The mean spherical approximation for a concentrated electrolyte: free energy, osmotic and activity coefficients

Model and conventions

The restricted primitive model (RPM) consists of N hard spheres of diameter d in a volume V. Half of them carry the charge +ze and half the charge −ze. N and the number density ρ = N/V count cations and anions together, so a salt of molar concentration C has ρ = 2N_A C. The solvent is a uniform dielectric of relative permittivity ε_r that fills all space, including the interior of the ions. Both d and ε_r are taken to be independent of ρ. The ions obey classical statistics and form a homogeneous fluid in the thermodynamic limit.

We use SI units and β = 1/(k_B T). The Bjerrum length l_B, the coupling length ℓ and the inverse Debye length κ are defined by

l_B = e²/(4πε₀ε_r k_B T),   ℓ = z² l_B,   κ² = 4πℓρ.   (1)

The pair potential v_ij between ions of species i and j is infinite for r < d. Outside the core it is

βv_ij(r) = +ℓ/r for like charges,   βv_ij(r) = −ℓ/r for unlike charges.   (2)

Two dimensionless numbers fix the state: the coupling b = ℓ/d and the packing fraction η = πρd³/6. They give (κd)² = 24ηb.

We work in the McMillan–Mayer description: the solvent is held at fixed chemical potential, and the pressure of the ion fluid is the osmotic pressure Π. The Helmholtz free energy is split as A = A_id + A_hs + A_el. Here A_id belongs to the ideal gas of ions, A_hs is the excess for uncharged hard spheres, and A_el is the change on switching on the charges. With f = β(A_hs + A_el)/V, the mean activity coefficient γ± and the osmotic coefficient φ are

ln γ± = ∂f/∂ρ,   φ = βΠ/ρ = 1 + (ρ ∂f/∂ρ − f)/ρ.   (3)

The derivative is taken at fixed T and along neutral compositions. It adds cations and anions in equal numbers, so ∂f/∂ρ is the mean of their two excess chemical potentials in units of k_B T. Thus γ± refers to the molar concentration scale and tends to 1 at infinite dilution. Because ln γ± and φ − 1 are linear in f, each part of the free energy contributes its own term:

ln γ± = ln γ_hs + ln γ_el,   φ = 1 + φ_hs + φ_el.

Problem 1. Separate charge from number

Let g_ij be the pair distribution functions, h_ij = g_ij − 1 the total correlation functions and c_ij the direct correlation functions. With ∗ for convolution in three dimensions, the Ornstein–Zernike equations read

h_ij = c_ij + (ρ/2) Σ_n c_in ∗ h_nj,   (4)

where n runs over the two species. The mean spherical approximation (MSA) closes them with

h_ij = −1 for r < d,   c_ij = −βv_ij for r > d.   (5)

Split these equations into two independent problems. Express the mean Coulomb energy U through the solution of one of them.

Solution

The model is unchanged when all charges are reversed, so we take h₊₊ = h₋₋ and h₊₋ = h₋₊, and likewise for c. Define the half sum and the half difference

h_S = (h₊₊ + h₊₋)/2,   h_D = (h₊₊ − h₊₋)/2,

and c_S and c_D in the same way. Adding and subtracting the ++ and +− equations in (4) and (5) gives

h_S = c_S + ρ c_S ∗ h_S,   h_S = −1 for r < d,   c_S = 0 for r > d,   (6)

h_D = c_D + ρ c_D ∗ h_D,   h_D = 0 for r < d,   c_D = −ℓ/r for r > d.   (7)

The charges do not appear in (6), which is the Percus–Yevick problem for hard spheres. They enter through (7).

The mean Coulomb energy is the average of the Coulomb part of the pair potential over all pairs. The two like and the two unlike combinations of species give

βU/V = (1/2)(ρ/2)² ∫ (ℓ/r)(2g₊₊ − 2g₊₋) d³r = (ρ²/2) ∫ (ℓ/r) h_D d³r.

The function h_S has dropped out. In terms of the Laplace transform of ρ r h_D the energy per ion is

βU/N = 2πℓ H(0),   H(s) = ρ ∫₀^∞ r h_D(r) e^(−sr) dr.   (8)

Problem 2. A family of functions that respect the core

For a parameter Γ > 0 with the dimension of an inverse length, define

p(s) = s² + 2Γs + 2Γ²,   E(s) = 2Γ² e^(−sd),   M(s) = p(s) − E(s),   (9)

and take as a trial function

H(s) = −s E(s)/[2π M(s)].   (10)

Show that the corresponding h_D vanishes for r < d and decays at large r. Then find 1 + ρĥ_D(k), where the Fourier transform of a radial function is ĥ(k) = (4π/k) ∫₀^∞ r h(r) sin(kr) dr.

Solution

First locate the zeros of M. The polynomial factorises as

p(s) = (s + Γ + iΓ)(s + Γ − iΓ).

On the imaginary axis, s = ik, this gives |p|² = k⁴ + 4Γ⁴. Moving from the axis to the right increases the modulus of both factors. Hence |p| > 2Γ² for Re s ≥ 0 and s ≠ 0, while |E| ≤ 2Γ² there. In the closed right half-plane M therefore has no zero apart from s = 0. That zero is simple, because M′(0) = 2Γ(1 + Γd) is positive, and the factor s in (10) cancels it. So H is analytic for Re s ≥ 0.

The inverse Laplace transform integrates H(s)e^(sr) along a vertical line. At large |s| in the right half-plane the integrand behaves as e^(−s(d − r))/s. For r < d Jordan's lemma lets us close the contour to the right. It encloses no pole, so h_D = 0 inside the core.

In a vertical strip of finite width to the left of the imaginary axis, |E| is bounded while |p| grows with |s|. Such a strip contains finitely many zeros of M, so some narrower strip contains no pole of H. The inversion line can be shifted into it, which shows that r h_D decays exponentially.

Writing the sine as a difference of exponentials, we obtain with s = ik

ρĥ_D = (2π/s)[H(−s) − H(s)] = E(s)/M(s) + E(−s)/M(−s).

Add 1 and put everything over the denominator M(s)M(−s). Since M + E = p, the numerator is

p(s)p(−s) − E(s)E(−s) = (s⁴ + 4Γ⁴) − 4Γ⁴ = s⁴.

The result is

1 + ρĥ_D(k) = k⁴/[M(ik)M(−ik)].   (11)

Problem 3. Fix the screening parameter Γ

Find the direct correlation function that belongs to (11). Show that one positive value of Γ makes it equal to −ℓ/r outside the core.

Solution

In Fourier space the integral equation in (7) is (1 + ρĥ_D)(1 − ρĉ_D) = 1. By (11), 1 − ρĉ_D = |M(ik)|²/k⁴, where

M(ik) = −k² + 2Γ²(1 − cos kd) + i(2Γk + 2Γ² sin kd).

Squaring the real and imaginary parts and adding them gives

−ρĉ_D = 4Γ² cos(kd)/k² + 8Γ³ sin(kd)/k³ + 8Γ⁴(1 − cos kd)/k⁴.   (12)

To invert this, put w(r) = −4πρ r c_D(r), so that −ρĉ_D = (1/k) ∫₀^∞ w(r) sin(kr) dr. Try

w = w₁r − w₂r² for r < d,   w = w₀ for r > d.

The outer integral is defined with a factor e^(−δr) and the limit δ → 0, and it equals w₀ cos(kd)/k. Integrating the inner part twice by parts, we find

−ρĉ_D = (w₀ − w₁d + w₂d²) cos(kd)/k² + (w₁ − 2w₂d) sin(kd)/k³ + 2w₂(1 − cos kd)/k⁴.

Comparison with (12), starting from the last term, gives

w₂ = 4Γ⁴,   w₁ = 8Γ³(1 + Γd),   w₀ = 4Γ²(1 + Γd)².

Outside the core c_D = −w₀/(4πρr). This equals −ℓ/r when w₀ = 4πℓρ = κ², that is, when

2Γ(1 + Γd) = κ.   (13)

The left side rises from 0 without bound as Γ increases, so there is one positive root. We write it as

t = Γd = [√(1 + 2κd) − 1]/2.   (14)

With this Γ the pair h_D, c_D meets all three conditions in (7), and it is the MSA solution used from here on. Squaring (13) and using (1) gives a form that eliminates the density:

ℓρ = Γ²(1 + Γd)²/π.   (15)

Problem 4. Coulomb energy and screening charge

Compute the energy per ion and per volume. Find the total charge of the cloud around a cation.

Solution

Near s = 0 we have M(s) ≈ M′(0)s, and M′(0) = κ by (13). Equation (10) then gives

H(0) = −Γ²/(πκ) = −Γ/[2π(1 + Γd)].

Inserting this in (8), we find

βU/N = −ℓΓ/(1 + Γd) = −b t/(1 + t).   (16)

Multiplying by ρ and using (15) gives

βU/V = −Γ³(1 + Γd)/π.   (17)

The charge density around a cation is ze(ρ/2)(g₊₊ − g₊₋) = zeρh_D, so the cloud carries the charge zeρĥ_D(0). At small k, (11) becomes 1 + ρĥ_D ≈ k²/κ². Hence ρĥ_D(0) = −1, and the cloud carries −ze, which cancels the charge of the central ion.

Problem 5. The free energy by the energy route

Scale the Coulomb interaction by a factor λ between 0 and 1, at fixed ρ, d, T and ε_r. Relate A_el to the mean Coulomb energy U(λ) of the scaled system, and evaluate the relation with the MSA energy. This procedure defines the energy route.

Solution

Let W be the Coulomb energy of a configuration at full coupling. The scaled system weights each configuration without overlaps by exp(−λβW). Differentiating the logarithm of its partition function gives ∂(βA)/∂λ = β⟨W⟩, with the average taken at coupling λ. Since U(λ) = λ⟨W⟩, and since λ = 0 is the uncharged hard-sphere fluid,

βA_el = ∫₀¹ βU(λ) dλ/λ.   (18)

The scaling replaces ℓ by λℓ and κ² by λκ². Call the screening parameter of the scaled system y. By (13) it obeys λκ² = 4y²(1 + yd)², so it runs from 0 to Γ, and

dλ/λ = 2(1 + 2yd) dy/[y(1 + yd)].

By (17) the energy density at this coupling is βU(λ)/V = −y³(1 + yd)/π. The factors 1 + yd cancel in (18), which leaves a polynomial:

f_el = βA_el/V = −(2/π) ∫₀^Γ y²(1 + 2yd) dy = −2Γ³/(3π) − Γ⁴d/π.

Subtracting (17) from this leaves Γ³/(3π), so

βA_el/V = βU/V + Γ³/(3π).   (19)

To express the result through x = κd, use x = 2t(1 + t) and √(1 + 2x) = 1 + 2t. They give

2 + 6x + 3x² − 2(1 + 2x)^(3/2) = 8t³ + 12t⁴,

and therefore

f_el = −[2 + 6x + 3x² − 2(1 + 2x)^(3/2)]/(12πd³).   (20)

Problem 6. Stationarity, activity coefficient and osmotic coefficient

Write the energy in (19) in the form (16), and treat the screening parameter as a free variable y ≥ 0:

F(y, ρ) = −ℓρy/(1 + yd) + y³/(3π).   (21)

Show that F is stationary at y = Γ. Use this property to obtain ln γ_el and φ_el.

Solution

At fixed ρ, ℓ and d the first two derivatives are

∂F/∂y = −ℓρ/(1 + yd)² + y²/π,

∂²F/∂y² = 2ℓρd/(1 + yd)³ + 2y/π.

The first vanishes when ℓρ = y²(1 + yd)²/π, which is (15), so the stationary point is y = Γ. The second is positive for all y ≥ 0. Thus Γ is the minimum of F, and the value there is f_el.

The density enters f_el = F(Γ(ρ), ρ) both directly and through Γ. The chain rule gives

∂f_el/∂ρ = ∂F/∂ρ + (∂F/∂y)(∂Γ/∂ρ), evaluated at y = Γ.

The second term vanishes by stationarity. The first is read from (21), and (3) gives

ln γ_el = −ℓΓ/(1 + Γd) = βU/N.   (22)

It follows that ρ ∂f_el/∂ρ = βU/V. By (19) the combination ρ ∂f_el/∂ρ − f_el is then −Γ³/(3π), and so

φ_el = −Γ³/(3πρ) = −b t/[3(1 + t)²].   (23)

The last form uses (15). Both contributions are negative, and by (3) their difference is the free energy per ion: βA_el/N = ln γ_el − φ_el.

Problem 7. The two limits and the Onsager bound

(a) Expand (22) and (23) for small κd.
(b) Prove that βU/N ≥ −ℓ/d for hard ions of diameter d, without using a closure.
(c) Compare the MSA with this bound as κd → ∞.

Solution

(a) Expanding the root in (14) gives t = κd/2 − (κd)²/4 + …, and hence

ln γ_el = −(ℓκ/2)(1 − κd + …),   φ_el = −(ℓκ/6)(1 − 3κd/2 + …).   (24)

The leading terms do not contain d. They are the Debye–Hückel limiting laws, and they vary as √ρ.

(b) Take any configuration without overlaps, and spread the charge of each ion uniformly over its surface, a sphere of radius d/2. By Newton's shell theorem, shells that do not overlap interact as point charges, so their interaction energy is still W. Each shell also has a self-energy, which is the energy of its own field:

k_B T ∫ ℓ/(2r²) dr, from r = d/2 to ∞, equal to k_B T ℓ/d.

The total electrostatic energy is W + N k_B T ℓ/d. It is also the integral over space of ε₀ε_r/2 times the squared electric field, so it cannot be negative. The inequality holds for each configuration and therefore for the average:

βU/N ≥ −ℓ/d = −z² l_B/d.   (25)

This is the Onsager bound.

(c) By (16) and (22), the ratio of the MSA result to the bound is

ln γ_el/(−z² l_B/d) = t/(1 + t).

The ratio is below 1 at every finite κd, so the MSA respects the bound. For large κd, (14) gives t ≈ √(κd/2), and the ratio tends to 1. Since (κd)² = 24ηb and η < 1, this limit requires b → ∞. The statement that ln γ_el = βU/N tends to −z² l_B/d is therefore to be read as a statement about their ratio. By (23), φ_el/b tends to 0 in the same limit, so the ratio of βA_el/N to the bound tends to 1 as well.

Problem 8. Add the hard cores

Take the Carnahan–Starling expression as the premise for the uncharged fluid:

βA_hs/N = η(4 − 3η)/(1 − η)².   (26)

Find the complete φ and ln γ±, the slope of ln γ± with density, and the relation that links the two coefficients. Give a condition on b under which Π rises with ρ.

Solution

Call the right side of (26) a(η), so that f_hs = ρa. Since η is proportional to ρ, (3) gives φ_hs = η da/dη and ln γ_hs = a + φ_hs. Carrying out the derivative,

φ_hs = η(4 − 2η)/(1 − η)³,   ln γ_hs = η(8 − 9η + 3η²)/(1 − η)³.   (27)

Adding (22) and (23), with t from (14), we obtain

φ = 1 + η(4 − 2η)/(1 − η)³ − b t/[3(1 + t)²],   (28)

ln γ± = η(8 − 9η + 3η²)/(1 − η)³ − b t/(1 + t).   (29)

These formulas hold under the premises used: a homogeneous fluid of ions with equal diameters and opposite charges, a uniform permittivity and a diameter independent of concentration, the MSA energy in the charging integral, and (26) for the cores.

For the slope, differentiate the logarithm of (15). This gives ρ ∂t/∂ρ = t(1 + t)/[2(1 + 2t)], and then

ρ ∂(ln γ±)/∂ρ = η(8 − 2η)/(1 − η)⁴ − b t/[2(1 + t)(1 + 2t)].   (30)

By (3), the derivative of ρ(φ − 1) with respect to ρ is ρ ∂²f/∂ρ² = ρ ∂(ln γ±)/∂ρ. This is the Gibbs–Duhem relation. Dividing by ρ and integrating from infinite dilution gives

ln γ±(C) = φ(C) − 1 + ∫₀^C [φ(C′) − 1] dC′/C′.   (31)

The integral converges at its lower end because φ − 1 varies as √C there, by (24) and (27).

The same relation gives β ∂Π/∂ρ = 1 + ρ ∂(ln γ±)/∂ρ. The core term in (30) is positive. In the electrostatic term,

t/[(1 + t)(1 + 2t)] = 1/(3 + 2t + 1/t) ≤ 1/(3 + 2√2),

because 2t + 1/t is smallest at t = 1/√2. A sufficient condition for Π to rise with ρ at all densities is therefore b < 6 + 4√2.

Problem 9. A model of aqueous NaCl

Represent aqueous NaCl at T = 298.15 K by the RPM with z = 1, an assumed permittivity ε_r = 78 and an assumed common ion diameter d = 0.30 nm. All the numbers that follow belong to this model. Work through the case C = 1 mol/L, then tabulate φ and γ± from 0.1 to 4 mol/L. Check the last row with (31).

Solution

Equation (1) gives l_B = 0.719 nm, so b = 2.40. This is below 6 + 4√2 = 11.7, and the osmotic pressure of the model rises with concentration throughout.

At C = 1 mol/L the ion density is ρ = 1.20 nm⁻³ and the packing fraction is η = 0.0170. The inverse Debye length is κ = 3.30 nm⁻¹, so κd = 0.989. Equation (14) gives t = 0.363, or Γ = 1.21 nm⁻¹.

The electrostatic contributions (22) and (23) are

ln γ_el = -0.638,   φ_el = -0.156.

The core contributions (27) are

ln γ_hs = 0.141,   φ_hs = 0.071.

Together they give γ± = 0.608 and φ = 0.915. The osmotic pressure is Π = φρk_B T = 4.54 MPa.

The same steps at each concentration give the following values.

Osmotic coefficient

C (mol/L) | κd | t = Γd | η | φ_hs | φ_el | φ
0.1 | 0.313 | 0.138 | 0.0017 | 0.007 | -0.085 | 0.922
0.5 | 0.700 | 0.274 | 0.0085 | 0.035 | -0.135 | 0.900
1 | 0.989 | 0.363 | 0.0170 | 0.071 | -0.156 | 0.915
2 | 1.399 | 0.474 | 0.0341 | 0.149 | -0.174 | 0.974
3 | 1.714 | 0.552 | 0.0511 | 0.233 | -0.183 | 1.050
4 | 1.979 | 0.613 | 0.0681 | 0.325 | -0.188 | 1.137

Mean activity coefficient

C (mol/L) | ln γ_hs | ln γ_el | ln γ± | γ±
0.1 | 0.014 | -0.290 | -0.276 | 0.759
0.5 | 0.069 | -0.516 | -0.447 | 0.640
1 | 0.141 | -0.638 | -0.497 | 0.608
2 | 0.291 | -0.771 | -0.480 | 0.619
3 | 0.451 | -0.852 | -0.401 | 0.670
4 | 0.623 | -0.910 | -0.288 | 0.750

At 0.1 mol/L the electrostatic term outweighs the core term and φ < 1. At 4 mol/L the core term is the larger one and φ > 1. The limiting law ln γ± = −ℓκ/2 gives γ± = 0.688 at 0.1 mol/L, below the tabulated 0.759. At 4 mol/L, ln γ_el has reached the fraction t/(1 + t) = 0.38 of the Onsager bound −b.

For the check at 4 mol/L, numerical integration of (28) gives -0.4247 for the integral in (31). Adding φ − 1 = 0.1371 gives -0.2876, in agreement with ln γ± = -0.2876 from (29).

Problem 10. Turning points and the role of the diameter

For the model of Problem 9, find the concentration at which γ± is smallest and the concentration at which φ returns to 1. Then find how γ± changes at the two ends of the range when the assumed diameter is raised to 0.35 nm.

Solution

Divide both terms of (30) by ρ. The core term becomes proportional to

(8 − 2η)/(1 − η)⁴ = 6/(1 − η)⁴ + 2/(1 − η)³,

which is finite at ρ = 0 and rises without bound as η → 1. By (15), the magnitude of the electrostatic term becomes proportional to 1/[t(1 + t)³(1 + 2t)], which falls steadily from infinity. The two cross once, so ln γ± has a single minimum. Setting (30) to zero gives C = 1.28 mol/L, where γ± = 0.605.

The same argument applies to φ − 1 in (28). After division by ρ, the core term is proportional to the rising function (4 − 2η)/(1 − η)³. The magnitude of the electrostatic term is proportional to the falling function 1/[t(1 + t)⁴]. Hence φ = 1 at a single nonzero concentration, and solving for it gives C = 2.36 mol/L.

A change of d at fixed concentration leaves κ unchanged. By (13), a larger d lowers Γ, so the length d + 1/Γ grows and ln γ_el = −ℓ/(d + 1/Γ) becomes less negative. The core term ln γ_hs grows too, since η grows and the first term of (30) is positive. Thus γ± increases with d at each concentration.

With d = 0.35 nm, (29) gives γ± = 0.773 instead of 0.759 at 0.1 mol/L, and γ± = 1.274 instead of 0.750 at 4 mol/L. The activity coefficient of the model rises by 1.8 % at the dilute end and by 70 % at the concentrated end, so it depends more strongly on the assumed diameter at 4 mol/L than at 0.1 mol/L.

The effect of raising the diameter from 0.30 nm to 0.35 nm is shown over the whole range by plotting γ± from (29) against C, at T = 298.15 K and ε_r = 78, together with the limiting law ln γ± = −ℓκ/2. All three curves meet at infinite dilution, but the limiting law, which does not contain d, keeps falling, while the two MSA curves pass through a minimum and draw apart as C grows. For d = 0.30 nm the minimum is γ± = 0.605 at 1.28 mol/L; for the larger diameter it is shallower and lies at a lower concentration.

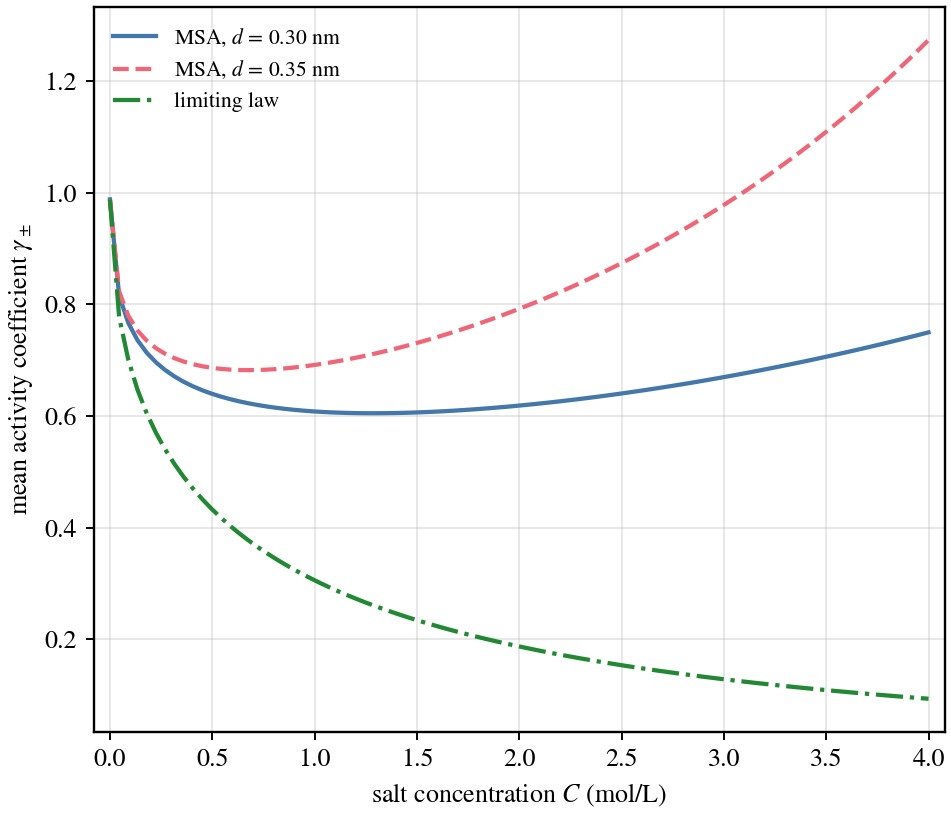

